Dear Katrin,

Your contact has two resistive interfaces in series, metal to cap and cap to channel, and two layers that can carry current sideways. The six problems below turn these four properties into the contact resistance \(R_c\) and the end resistance \(R_e\). They treat a cap etched back to the metal edge and a cap left on the access region, and the last problem puts in numbers for an n\(^+\) InGaAs cap above an InAlAs barrier and a two-dimensional electron gas (2DEG).

The conventions are these. The metal covers \(0<x<d\) and is an equipotential at zero volts. The subscript \(a\) marks the cap and \(u\) the 2DEG. Their sheet resistances are \(R_a\) and \(R_u\), and their potentials are \(V_a(x)\) and \(V_u(x)\). The metal--cap interface has specific resistance \(\rho_a\) and the barrier has \(\rho_u\), both in units of resistance times area. All four parameters are uniform, both interfaces are ohmic, and each layer has a single potential at each \(x\). The sheet currents \(I_a\) and \(I_u\) are counted per unit contact width and are positive towards \(+x\). Hence \(R_c\) and \(R_e\) are resistances times a length, and division by the contact width gives ohms.

A total current \(I\) enters at the front edge \(x=0\). Behind \(x=d\) the cap is removed, and the 2DEG runs on to a voltmeter contact that draws no current.

\subsection*{Problem 1: the coupled equations}

Find the differential equations for \(V_a\) and \(V_u\) under the metal.

\textbf{Solution.} Ohm's law along each layer reads
\begin{equation}
V_a'=-R_aI_a,\qquad V_u'=-R_uI_u .
\label{ohm}
\end{equation}
The cap loses the current density \(V_a/\rho_a\) to the metal and \((V_a-V_u)/\rho_u\) to the 2DEG. The 2DEG gains the second of these. Charge conservation therefore gives
\begin{equation}
I_a'=-\frac{V_a}{\rho_a}-\frac{V_a-V_u}{\rho_u},\qquad
I_u'=\frac{V_a-V_u}{\rho_u}.
\label{charge}
\end{equation}
Differentiating (\ref{ohm}) and inserting (\ref{charge}) yields
\begin{equation}
V_a''=R_a\left(\frac{V_a}{\rho_a}+\frac{V_a-V_u}{\rho_u}\right),\qquad
V_u''=\frac{R_u}{\rho_u}\,(V_u-V_a).
\label{ode}
\end{equation}

\subsection*{Problem 2: two decay constants}

Find the exponential solutions of (\ref{ode}) and the ratio of cap to channel potential in each.

\textbf{Solution.} Let both potentials vary as \(e^{\pm\lambda x}\). The second equation of (\ref{ode}) fixes the ratio
\begin{equation}
g=\frac{V_a}{V_u}=1-\frac{\rho_u\lambda^2}{R_u}.
\label{ratio}
\end{equation}
The first equation then requires \(\lambda^4-c\lambda^2+R_aR_u/(\rho_a\rho_u)=0\), so that
\begin{equation}
\lambda_\pm^2=\frac12\left[c\pm\sqrt{c^2-\frac{4R_aR_u}{\rho_a\rho_u}}\,\right],
\qquad
c=\frac{R_a}{\rho_a}+\frac{R_a+R_u}{\rho_u}.
\label{lambda}
\end{equation}
The expression under the root equals
\begin{equation}
\left(\frac{R_a}{\rho_a}+\frac{R_a-R_u}{\rho_u}\right)^2+\frac{4R_aR_u}{\rho_u^2},
\end{equation}
which is positive. The root is also smaller than \(c\), because \(R_aR_u/(\rho_a\rho_u)>0\). Both \(\lambda_\pm^2\) are thus real, positive and different.

Write \(g_\pm\) for the ratio (\ref{ratio}) at \(\lambda_\pm\). The sum of the two roots is \(c\) and their product is \(R_aR_u/(\rho_a\rho_u)\), which gives
\begin{equation}
g_+g_-=1-\frac{c\rho_u}{R_u}+\frac{R_a\rho_u}{R_u\rho_a}=-\frac{R_a}{R_u}.
\label{product}
\end{equation}
Since \(\lambda_+>\lambda_-\) implies \(g_+<g_-\), it follows that \(g_+<0<g_-\). In the slow mode \(\lambda_-\) the two layers have potentials of the same sign. In the fast mode \(\lambda_+\) the signs are opposite.

\subsection*{Problem 3: a given current split}

At the front edge a fraction \(f\) of the current enters through the cap and \(1-f\) through the 2DEG. Find the potentials at \(x=0\) and the end resistance \(R_e=V_u(d)/I\).

\textbf{Solution.} No current leaves either layer at \(x=d\), so \(V_a'(d)=V_u'(d)=0\). This selects hyperbolic cosines centred on the far end:
\begin{equation}
V_u=\sum_{k=\pm}B_k\,\frac{\cosh\lambda_k(d-x)}{\lambda_k\sinh\lambda_kd},\qquad
V_a=\sum_{k=\pm}g_kB_k\,\frac{\cosh\lambda_k(d-x)}{\lambda_k\sinh\lambda_kd}.
\label{field}
\end{equation}
By (\ref{ohm}), the currents at \(x=0\) impose
\begin{equation}
B_++B_-=(1-f)R_uI,\qquad g_+B_++g_-B_-=fR_aI .
\end{equation}
With \(G=g_--g_+\), the solution is
\begin{equation}
B_+=\frac{(1-f)g_-R_u-fR_a}{G}\,I,\qquad
B_-=\frac{fR_a-(1-f)g_+R_u}{G}\,I .
\label{amp}
\end{equation}
Define \(T_\pm=\coth(\lambda_\pm d)/\lambda_\pm\). Inserting (\ref{amp}) into (\ref{field}) at \(x=0\), and using (\ref{product}), gives
\begin{equation}
\frac{V_a(0)}{I}=fZ_{aa}+(1-f)Z_{au},\qquad
\frac{V_u(0)}{I}=fZ_{au}+(1-f)Z_{uu},
\label{front}
\end{equation}
with the three coefficients
\begin{equation}
Z_{aa}=R_a\frac{g_-T_--g_+T_+}{G},\quad
Z_{au}=R_a\frac{T_--T_+}{G},\quad
Z_{uu}=R_u\frac{g_-T_+-g_+T_-}{G}.
\label{Z}
\end{equation}
The same coefficient \(Z_{au}\) appears in both lines of (\ref{front}): current fed into one layer raises the other by an amount that does not depend on which layer is fed.

At \(x=d\) the cosines equal one, so \(T_\pm\) is replaced by \(S_\pm=1/(\lambda_\pm\sinh\lambda_\pm d)\). The end resistance is
\begin{equation}
R_e=fR_a\frac{S_--S_+}{G}+(1-f)R_u\frac{g_-S_+-g_+S_-}{G}.
\label{end}
\end{equation}

\subsection*{Problem 4: cap etched back to the metal edge}

Let the cap end at \(x=0\), so that the current arrives in the 2DEG. Find \(R_c=V_u(0)/I\), and check it for a cap that cannot conduct sideways.

\textbf{Solution.} The cap has no conductor in front of it, so \(f=0\) and (\ref{front}) gives
\begin{equation}
R_c^{\mathrm{rec}}=Z_{uu}=R_u\left[\frac{g_-}{G}\,\frac{\coth\lambda_+d}{\lambda_+}
+\frac{-g_+}{G}\,\frac{\coth\lambda_-d}{\lambda_-}\right].
\label{recess}
\end{equation}
The two weights \(g_-/G\) and \(-g_+/G\) are positive and add up to one, so \(R_c^{\mathrm{rec}}/R_u\) is a weighted mean of \(T_+\) and \(T_-\).

Now let \(R_a\to\infty\). From (\ref{lambda}), \(\lambda_+^2\) grows in proportion to \(R_a\), while the product of the roots divided by their sum gives \(\lambda_-^2\to R_u/(\rho_a+\rho_u)\). Then \(g_-\to\rho_a/(\rho_a+\rho_u)\), and (\ref{product}) sends \(g_+\) to \(-\infty\). The fast mode loses its weight, leaving
\begin{equation}
R_c^{\mathrm{rec}}\to\sqrt{R_u(\rho_a+\rho_u)}\,\coth\frac{d}{L},\qquad
L=\sqrt{\frac{\rho_a+\rho_u}{R_u}} .
\label{series}
\end{equation}
This is the transmission line of one layer whose interface resistance is the series sum \(\rho_a+\rho_u\).

\subsection*{Problem 5: cap left on the access region}

Let cap, barrier and 2DEG continue to \(x<0\) with unchanged \(R_a\), \(R_u\) and \(\rho_u\), over a length that may be taken as infinite. Find the split \(f\) at the metal edge and the contact resistance that follows from extrapolating the distant potential to \(x=0\).

\textbf{Solution.} Without metal the term \(V_a/\rho_a\) drops out of (\ref{ode}). The combination \(V_a/R_a+V_u/R_u\) then has zero second derivative, and the difference \(V_a-V_u\) obeys
\begin{equation}
(V_a-V_u)''=\kappa^2(V_a-V_u),\qquad \kappa^2=\frac{R_a+R_u}{\rho_u}.
\end{equation}
The difference must stay bounded as \(x\to-\infty\), which leaves
\begin{equation}
V_a=I(R_c-R_px)+R_aD\,e^{\kappa x},\qquad
V_u=I(R_c-R_px)-R_uD\,e^{\kappa x},
\label{outer}
\end{equation}
with the parallel sheet resistance \(R_p=R_aR_u/(R_a+R_u)\). Far from the edge both potentials follow the straight line, whose value at \(x=0\) is \(IR_c\). This is the extrapolated contact resistance.

The cap current follows from (\ref{ohm}). Its share far from the edge is \(f_0=R_u/(R_a+R_u)\), and at the edge it is
\begin{equation}
f=f_0-\frac{\kappa D}{I}.
\label{split}
\end{equation}
Potentials and currents are continuous at \(x=0\), so (\ref{outer}) must agree with (\ref{front}). Subtracting the two potentials there gives
\begin{equation}
\frac{R_a+R_u}{\kappa}\,(f_0-f)=f(Z_{aa}-Z_{au})-(1-f)(Z_{uu}-Z_{au}),
\end{equation}
and hence
\begin{equation}
f=\frac{R_u/\kappa+Z_{uu}-Z_{au}}{(R_a+R_u)/\kappa+Z_{aa}+Z_{uu}-2Z_{au}} .
\label{f}
\end{equation}
The channel potential at the edge then gives
\begin{equation}
R_c^{\mathrm{cap}}=fZ_{au}+(1-f)Z_{uu}+\frac{R_u}{\kappa}\,(f_0-f).
\label{kept}
\end{equation}
The last term is the difference between the extrapolated potential and the actual channel potential at the edge, divided by \(I\).

\subsection*{Problem 6: InGaAs cap, InAlAs barrier and 2DEG}

Evaluate both geometries for a model contact. Its assumed parameters are a cap sheet resistance of 150 \(\Omega\), a 2DEG sheet resistance of 200 \(\Omega\), a metal--cap resistance of 10 \(\Omega\,\mu\mathrm{m}^2\) and a barrier resistance of 100 \(\Omega\,\mu\mathrm{m}^2\). The metal is 2 \(\mu\)m long. The 2DEG keeps its sheet resistance where the cap is removed.

\textbf{Solution.} Equation (\ref{lambda}) gives the decay lengths \(1/\lambda_+=\) 245 nm and \(1/\lambda_-=\) 746 nm. The potential ratios are \(g_+=\) −7.35 and \(g_-=\) 0.102. In the slow mode the cap therefore sits much closer to the metal potential than the channel does, and most of the voltage drops across the barrier.

For the recessed cap, \(f=0\) goes into (\ref{recess}) and (\ref{end}). For the cap left in place, the equalisation length outside the metal is \(1/\kappa=\) 535 nm, and the exposed cap must be long compared with it for (\ref{outer}) to apply. Equation (\ref{f}) then supplies the split. The results are

\begin{center}
\begin{tabular}{lccc}
Geometry & \(f\) & \(R_c\) (\(\Omega\,\)mm) & \(R_e\) (\(\Omega\,\)mm)\\
\hline
Cap recessed to metal edge & 0 & 0.149 & 0.0203\\
Cap left on access region & 0.695 & 0.0393 & 0.00761
\end{tabular}
\end{center}

Recessing the cap at the metal edge raises the contact resistance of this model by a factor of 3.80. The current split shows why. Far from the contact the cap already carries a fraction 0.571 of the current, and this part does not have to cross the barrier at all. At the metal edge the fraction has risen to 0.695, because further current climbs through the barrier in front of the metal. In the recessed contact the whole current must cross the barrier under the metal.

The contact resistance \(R_c\) of both geometries is plotted against the barrier resistance \(\rho_u\), with \(R_a=\) 150 \(\Omega\), \(R_u=\) 200 \(\Omega\), \(\rho_a=\) 10 \(\Omega\,\mu\mathrm{m}^2\) and \(d=\) 2 \(\mu\)m held fixed; the vertical line marks the model contact. The two curves lie close together for a low barrier resistance and separate as it rises, because \(R_c\) grows much more steeply when the cap is recessed.

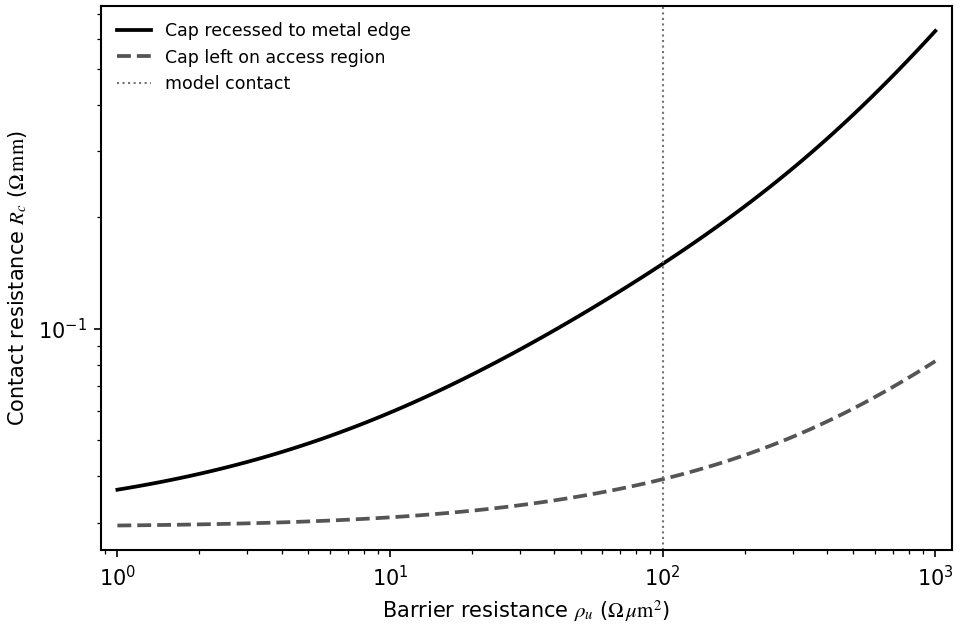

The access region points the same way. A length \(s\) of it adds \(R_us\) when the cap is gone and \(R_ps\) when the cap is present, with \(R_p=\) 85.7 \(\Omega\). Within the premises of Problem 5, the capped version therefore has the lower total resistance at every \(s\) that is long compared with \(1/\kappa\).

For the recessed contact you can also use the simpler formula (\ref{series}). It gives 0.150 \(\Omega\,\)mm, which differs from (\ref{recess}) by 0.28 per cent for these parameters.

With best regards,

Martin